The metaplectic kernel and its sign: a sudden frequency change in a model of N₂

Problem

I model N₂ as two atoms of mass m = 14 amu each, with reduced mass μ = m/2. The model has one coordinate, the bond extension x, which runs over the whole real line. Its momentum is p, with [x, p] = iħ. I assume two electronic states whose potentials are harmonic and have a common minimum position x = 0. The nuclear Hamiltonian is H₀ in the lower state and E₀ + H in the upper state, where

H₀ = p²/(2μ) + μω₀²x²/2,  H = p²/(2μ) + μω²x²/2,

and E₀ is the energy between the two potential minima. The vibrational wavenumbers are assumed parameters: ν₀ = 2400 cm⁻¹ and ν = 1700 cm⁻¹, with ω₀ = 2πcν₀ and ω = 2πcν. All numerical results belong to this model, and none depends on E₀.

The molecule starts in the ground state ψ₀ of H₀. At t = 0 it is excited instantaneously, with an amplitude independent of x, so the nuclear wave function just after the excitation is still ψ₀. Apart from the factor exp(−iE₀t/ħ), it then evolves with U(t) = exp(−iHt/ħ).

(a) Derive the kernel of the unitary operator that carries out a linear canonical transformation, and find how two such operators multiply.

(b) Find U(t) after half a period and after a full period T = 2π/ω. Evaluate its kernel at t₁ = 6 fs and fix its sign at 2t₁.

(c) Find the width of the wave packet and its overlap with ψ₀ at T/4, t₁, T/2, 2t₁ and T.

(d) Find the populations of the upper vibrational levels, and the effect of the sign of U(T) on the coherence between the two electronic states.

Solution

(a) The kernel

I write the classical transformation as x = Ax′ + Bp′, p = Cx′ + Dp′, with primes on the initial values. Its real matrix M has rows (A, B) and (C, D), with AD − BC = 1. A and D are pure numbers, B has the unit s/kg and C the unit kg/s. My convention for the corresponding unitary operator V is

V†xV = Ax + Bp,  V†pV = Cx + Dp.  (1)

Let K(x, x′) = ⟨x|V|x′⟩, and take B ≠ 0 first. I multiply (1) from the left by V and take matrix elements. A factor p to the left of V acts on K as −iħ∂/∂x. A factor p to the right acts as +iħ∂/∂x′, after an integration by parts. Hence

xK = Ax′K + iħB ∂K/∂x′,
−iħ ∂K/∂x = Cx′K + iħD ∂K/∂x′.

The first equation gives ∂(ln K)/∂x′ = i(Ax′ − x)/(ħB). Putting this into the second and using AD − BC = 1 gives ∂(ln K)/∂x = i(Dx − x′)/(ħB). Integration yields

K = N exp(iS/ħ),  S = (Dx² − 2xx′ + Ax′²)/(2B),

with a constant N. Unitarity requires

∫ K(x, x′) K*(y, x′) dx′ = 2πħ|B| |N|² δ(x − y) = δ(x − y),

which fixes |N|. Equation (1) leaves the phase of N free. I choose N² = 1/(2πiħB), so that

K(x, x′) = ±(2πiħB)^(−1/2) exp[i(Dx² − 2xx′ + Ax′²)/(2ħB)].  (2)

The root is the principal one: (iB)^(−1/2) = |B|^(−1/2) exp(−iπs/4), where s is the sign of B. I call the operator with the upper sign V(M). Since ħB is an area, the exponent is a pure number and K is an inverse length.

To multiply two such operators, let M = M₂M₁, so that B = A₂B₁ + B₂D₁, and suppose B₁, B₂ and B are nonzero. In the integral over the intermediate coordinate y the two functions S add to

S₂ + S₁ = ay²/2 − y(x/B₂ + x′/B₁) + D₂x²/(2B₂) + A₁x′²/(2B₁),

where a = A₂/B₂ + D₁/B₁ = B/(B₁B₂). I complete the square in y. The identities D₂/B₂ − B₁/(B₂B) = D/B and A₁/B₁ − B₂/(B₁B) = A/B show that the remainder is the function S of the product matrix. The square is integrated with the Fresnel integral, taken as the limit of vanishing Gaussian damping:

∫ exp[iay²/(2ħ)] dy = (2πħ/|a|)^(1/2) exp[iπ sgn(a)/4].  (3)

The moduli combine to (2πħ|B|)^(−1/2). With sgn(a) = ss₁s₂, the phases give

V(M₂)V(M₁) = ηV(M₂M₁),  η = exp[iπ(s − s₁ − s₂ + ss₁s₂)/4].  (4)

If s₁ = −s₂, or if s₁ = s₂ = s, the exponent vanishes and η = 1. If s₁ = s₂ = −s, the exponent is ±iπ and η = −1. My choice of N has thus reduced the free phase to a sign.

A matrix with B = 0 can be written as a product of two with nonzero B₁ and B₂ = −AB₁. Then a = 0, and the y integral is 2πħ|B₁| δ(x′ − x/A). The product acts as

[V(M₂)V(M₁)ψ](x) = exp[−iπ(s₁ + s₂)/4] |A|^(−1/2) exp[iCx²/(2ħA)] ψ(x/A).  (5)

For A > 0 the signs s₁ and s₂ are opposite, and for A < 0 they are equal. In both cases the prefactor is one of the two values ±A^(−1/2), and I assign both operators to M.

Acting after a kernel (2), an operator (5) multiplies that kernel's B by A and its prefactor by ±A^(−1/2). Acting before it, it multiplies B by 1/A and the prefactor by ±A^(1/2). Two operators (5) multiply their values of A and their prefactors. The operators (2) and (5), taken with both signs, therefore form a group with two elements for each matrix M.

(b) Motion in the upper state

With θ = ωt, the Heisenberg equations for H have the solution (1) with

A = D = cos θ,  B = sin θ/(μω),  C = −μω sin θ.  (6)

This is a rotation through θ in the plane of x and p/(μω). So U(t) equals (2) up to a phase, which I still have to determine. For K = N exp(iS/ħ), the Schrödinger equation is satisfied if

∂S/∂t + (∂S/∂x)²/(2μ) + μω²x²/2 = 0,
d(ln N)/dt = −(∂²S/∂x²)/(2μ) = −(ω/2) cot θ.

The function S built from (6) obeys the first equation, and N ∝ (sin θ)^(−1/2) obeys the second. As t → 0 from above, the kernel with the upper sign approaches [μ/(2πiħt)]^(1/2) exp[iμ(x − x′)²/(2ħt)], which tends to δ(x − x′) with unit weight by (3). Hence U(t) = V(M) for 0 < θ < π.

Two quarter periods have s₁ = s₂ = 1, and their product matrix has A = −1 and B = C = 0. Equation (5), applied once and then twice, gives

[U(T/2)ψ](x) = −iψ(−x),  U(T) = −1,  U(2T) = +1.  (7)

As θ goes from 0 to 2π, the matrix runs round a closed loop while the operator moves continuously from 1 to −1. The two operators of each matrix are thus joined by a path within the group. They represent the connected double cover of the matrix group SL(2, ℝ), called the metaplectic group.

I next check whether another smooth choice of phases could give one operator per matrix, with no signs in the multiplication law. Such a choice would add constants to the generators x², p² and Λ = xp + px, and would have to preserve their commutators:

[x², p²] = 2iħΛ,  [Λ, x²] = −4iħx²,  [Λ, p²] = 4iħp².

Added constants leave the left sides unchanged, so the right sides force all three constants to vanish. The generator of the rotation then remains H, and U(T) = −1 cannot be removed.

The data give μ = 1.16 × 10⁻²⁶ kg, ω₀ = 4.52 × 10¹⁴ s⁻¹, ω = 3.20 × 10¹⁴ s⁻¹ and T = 19.6 fs. At t₁ the angle is θ₁ = 1.92 rad, which lies between 0 and π, and

A = D = −0.343,  B = 2.52 × 10¹¹ s/kg,  C = −3.50 × 10⁻¹² kg/s.

The kernel at t₁ is therefore

K = |N| exp(−iπ/4) exp{i[u(x² + x′²) − vxx′]},

with |N| = (2πħB)^(−1/2) = 0.0773 pm⁻¹, u = A/(2ħB) = −0.00645 pm⁻² and v = 1/(ħB) = 0.0376 pm⁻².

At 2t₁ the angle is 3.84 rad, between π and 2π, and B = −1.73 × 10¹¹ s/kg is negative. Two factors with positive B have produced a negative B, so η = −1 in (4). The kernel of U(2t₁) is (2) with the lower sign.

(c) The wave packet

The initial state is

ψ₀(x) = (πℓ²)^(−1/4) exp[−x²/(2ℓ²)],  ℓ = [ħ/(μω₀)]^(1/2) = 4.48 pm.

I define Q = A + iħB/ℓ² and P = C + iħD/ℓ². In the integral of Kψ₀ over x′, the terms of the exponent that contain x′ are −bx′²/2 − ixx′/(ħB), where b = Q/(iħB) has the positive real part 1/ℓ². The Gaussian integral is (2π/b)^(1/2) exp[−ix²/(2ħBQ)]. Using DQ − 1 = BP, I obtain

ψ(x, t) = (πℓ²)^(−1/4) Q^(−1/2) exp[iPx²/(2ħQ)].  (8)

With r = ω₀/ω = 1.412, equation (6) gives

Q = cos θ + ir sin θ,  P = μω(−sin θ + ir cos θ).

Q does not vanish, and ψ is continuous in t. From here on I therefore follow the root continuously from Q^(−1/2) = 1 at t = 0, which also extends (8) to the times at which B = 0.

Since Im(P/Q) = ħ/(ℓ²|Q|²), the density is a Gaussian with standard deviation

σ = ℓ|Q|/√2 = (ℓ/√2)[1 + (r² − 1) sin²θ]^(1/2).

Because r > 1, the width oscillates between its initial value 3.17 pm and the maximum rℓ/√2 = 4.47 pm, with period T/2.

The overlap G(t) = ⟨ψ₀|U(t)|ψ₀⟩ is one more Gaussian integral, with exponent −[1/ℓ² − iP/(ħQ)]x²/2. It gives G = W^(−1/2) with W = (Q − iℓ²P/ħ)/2, that is,

G(t) = (cos θ + iκ sin θ)^(−1/2),  κ = (r + 1/r)/2 = 1.060.  (9)

In one period W goes once round the origin, anticlockwise, on an ellipse. The continuous phase of G thus falls by π, in agreement with (7). The requested values are:

At T/4 = 4.91 fs: σ = 4.47 pm, |G| = 0.9713, phase −π/4.
At t₁ = 6 fs: σ = 4.34 pm, |G| = 0.9744, phase −0.951 rad.
At T/2 = 9.81 fs: σ = 3.17 pm, |G| = 1, phase −π/2.
At 2t₁ = 12 fs: σ = 3.77 pm, |G| = 0.9875, phase −1.94 rad.
At T = 19.6 fs: σ = 3.17 pm, |G| = 1, phase −π.

At 2t₁ the principal value of W^(−1/2) would have the phase 1.21 rad. This differs from the continuous value by π, which is the factor η = −1 found in (b). The probability |G|² of finding the initial nuclear state has its minimum 1/κ = 0.943 at T/4 and returns to 1 at T/2.

The plot below follows the phase of G from (9) over two periods, for κ = 1.060 and T = 19.6 fs, together with the phase of the principal value of W^(−1/2). The continuous phase falls almost linearly, through −π at T to −2π at 2T, as (7) requires. The principal value agrees with it up to T/2 but jumps by π there and again at 3T/2, so between these two times, and in particular at 2t₁ and T, it gives G the wrong sign.

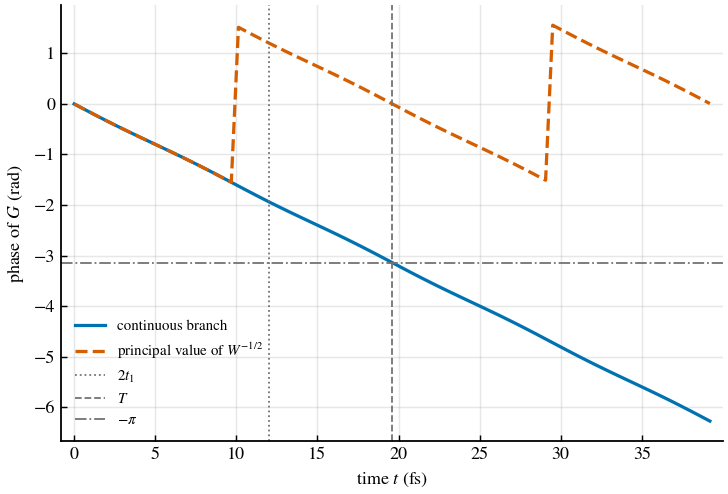

(d) Populations and electronic coherence

Let wₙ be the population of level n of H, whose energy is ħω(n + 1/2). Then G = Σ wₙ exp[−i(n + 1/2)θ]. To read off the wₙ, I set q = (r − 1)/(r + 1) = 0.171 and factor W:

W = exp(iθ)[1 − q² exp(−2iθ)]/(1 − q²).

Since q² < 1, the binomial series for the inverse square root converges, and it follows the continuous branch:

G = (1 − q²)^(1/2) exp(−iθ/2) Σₖ [(2k)!/(k!)²] (q/2)^(2k) exp(−2ikθ),

with k = 0, 1, 2, … The odd levels are therefore empty, and the even ones have

w₂ₖ = (1 − q²)^(1/2) [(2k)!/(k!)²] (q/2)^(2k).  (10)

This gives w₀ = 0.9853, w₂ = 0.0144 and w₄ = 3.14 × 10⁻⁴. Setting θ = 0 in G shows that the populations sum to 1. The derivative of G at t = 0 gives the mean vibrational energy, ⟨H⟩ = iħ dG/dt = κħω/2 = 112 meV. In the series for G every factor has period T except exp(−iθ/2), so the sign of U(T) is the phase accumulated by the zero-point energy ħω/2.

To give this phase a reference, I let the instantaneous excitation prepare an equal superposition of the two electronic states, each with the nuclear wave function ψ₀. The lower component then acquires the factor exp(−iω₀t/2). The electronic coherence is proportional to the overlap of the lower nuclear component with the upper one,

Γ(t) = exp(−iE₀t/ħ) exp(iω₀t/2) G(t).

By the series for G, this contains the transition energies E₀ + ħω(n + 1/2) − ħω₀/2 with weights wₙ. Measured from E₀/(hc), the lines lie at the wavenumbers (n + 1/2)ν − ν₀/2, which are -350 cm⁻¹, 3050 cm⁻¹ and 6450 cm⁻¹ for n = 0, 2 and 4.

After one period, G = −1 and ω₀T/2 = πr, so

Γ(T) exp(iE₀T/ħ) = −exp(iπr) = exp[iπ(r − 1)],

a phase of 1.29 rad. At T = 19.6 fs the classical transformation is the identity and the nuclear density has its initial form. The coherence nevertheless has the opposite sign to the one that U(T) = +1 would give at the same E₀.